We want to know how far off axis an ion can start and still hit a negatively charged grain. The grain has radius $a$, and I prescribe a Yukawa potential with screening length $\lambda$ around it; it is not solved self-consistently. There are no collisions. The ion has energy $E$ far away, and the well at the surface is $50E$ deep.

Energy and angular momentum conservation give, at each distance $r$, the largest impact parameter $b$ that still allows radial motion:

$$b_{\rm edge}(r)=r\sqrt{1-U(r)/E},$$

where $U$ is the ion's potential energy. The method is one line: minimise this edge over all $r\ge a$. The minimum is the critical impact parameter.

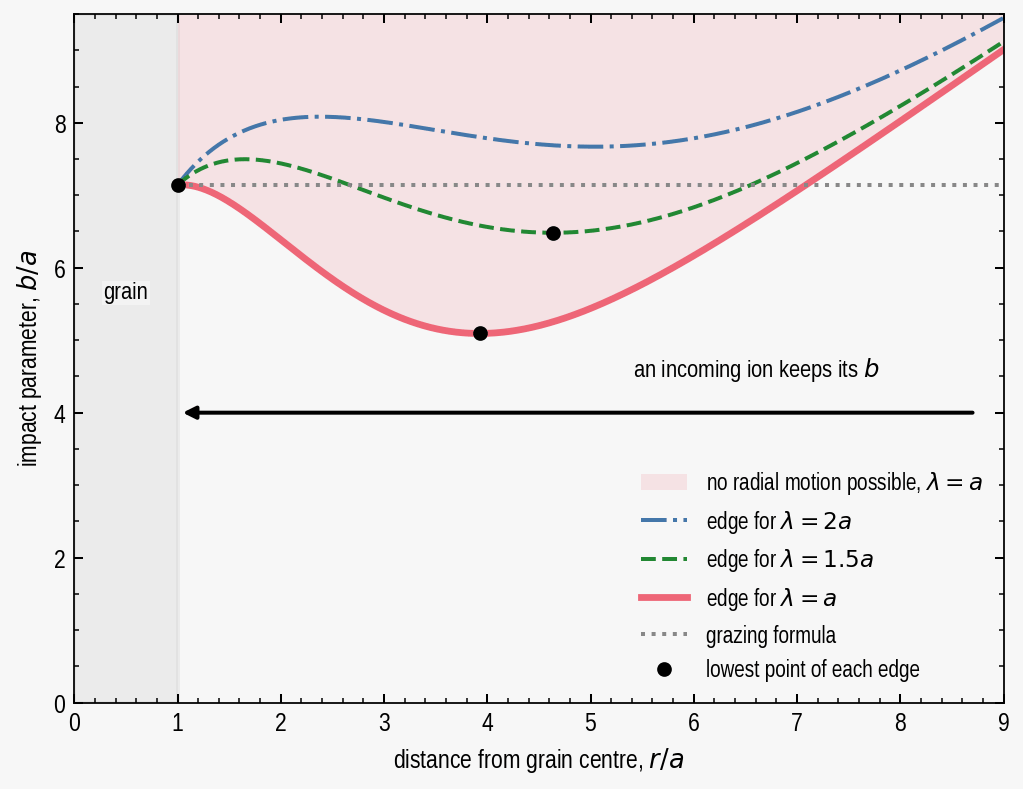

Follow the black arrow from right to left. The ion keeps its $b$, so its whole approach is a horizontal line. Slide that line upwards until it first touches the salmon edge. It touches at the dot, well outside the grain, and any ion higher than that is turned back before it gets near the surface. Read the dot's height, divide by the dotted line's 7.14, and square: the capture area is only about half of what the grazing formula promises.

Now turn the physical setting, $\lambda$. Go from salmon to green to blue. Weaker screening deepens the attraction at every point outside the grain, so the outer dip rises, while the left end stays pinned. Watch the dots: from salmon to green the dot drifts outwards, and on blue it sits at the surface. Somewhere between those last two settings the dip draws level with the pinned end, and the location of the minimum jumps by several grain radii. The critical $b$ itself doesn't jump. It rises smoothly to the dotted line and stays there for every larger $\lambda$.

That jump tells you how to set up the search. Start a downhill minimiser at the surface on the green curve: the curve climbs at once, so the routine stays put and returns the grazing value, which is too large. Start it at the far right on the blue curve: it settles in the dip near $r=5a$, also too high. Solving for zero slope doesn't rescue you, because the blue answer is an endpoint where the slope isn't zero. So scan the whole interval, include $r=a$, and refine around the lowest sample.

How far out must you scan? For an attracted ion the edge always lies above $b=r$. The surface already offers 7.14, so nothing beyond $r=7.14a$ can beat it. You can stop there, whatever the screening length.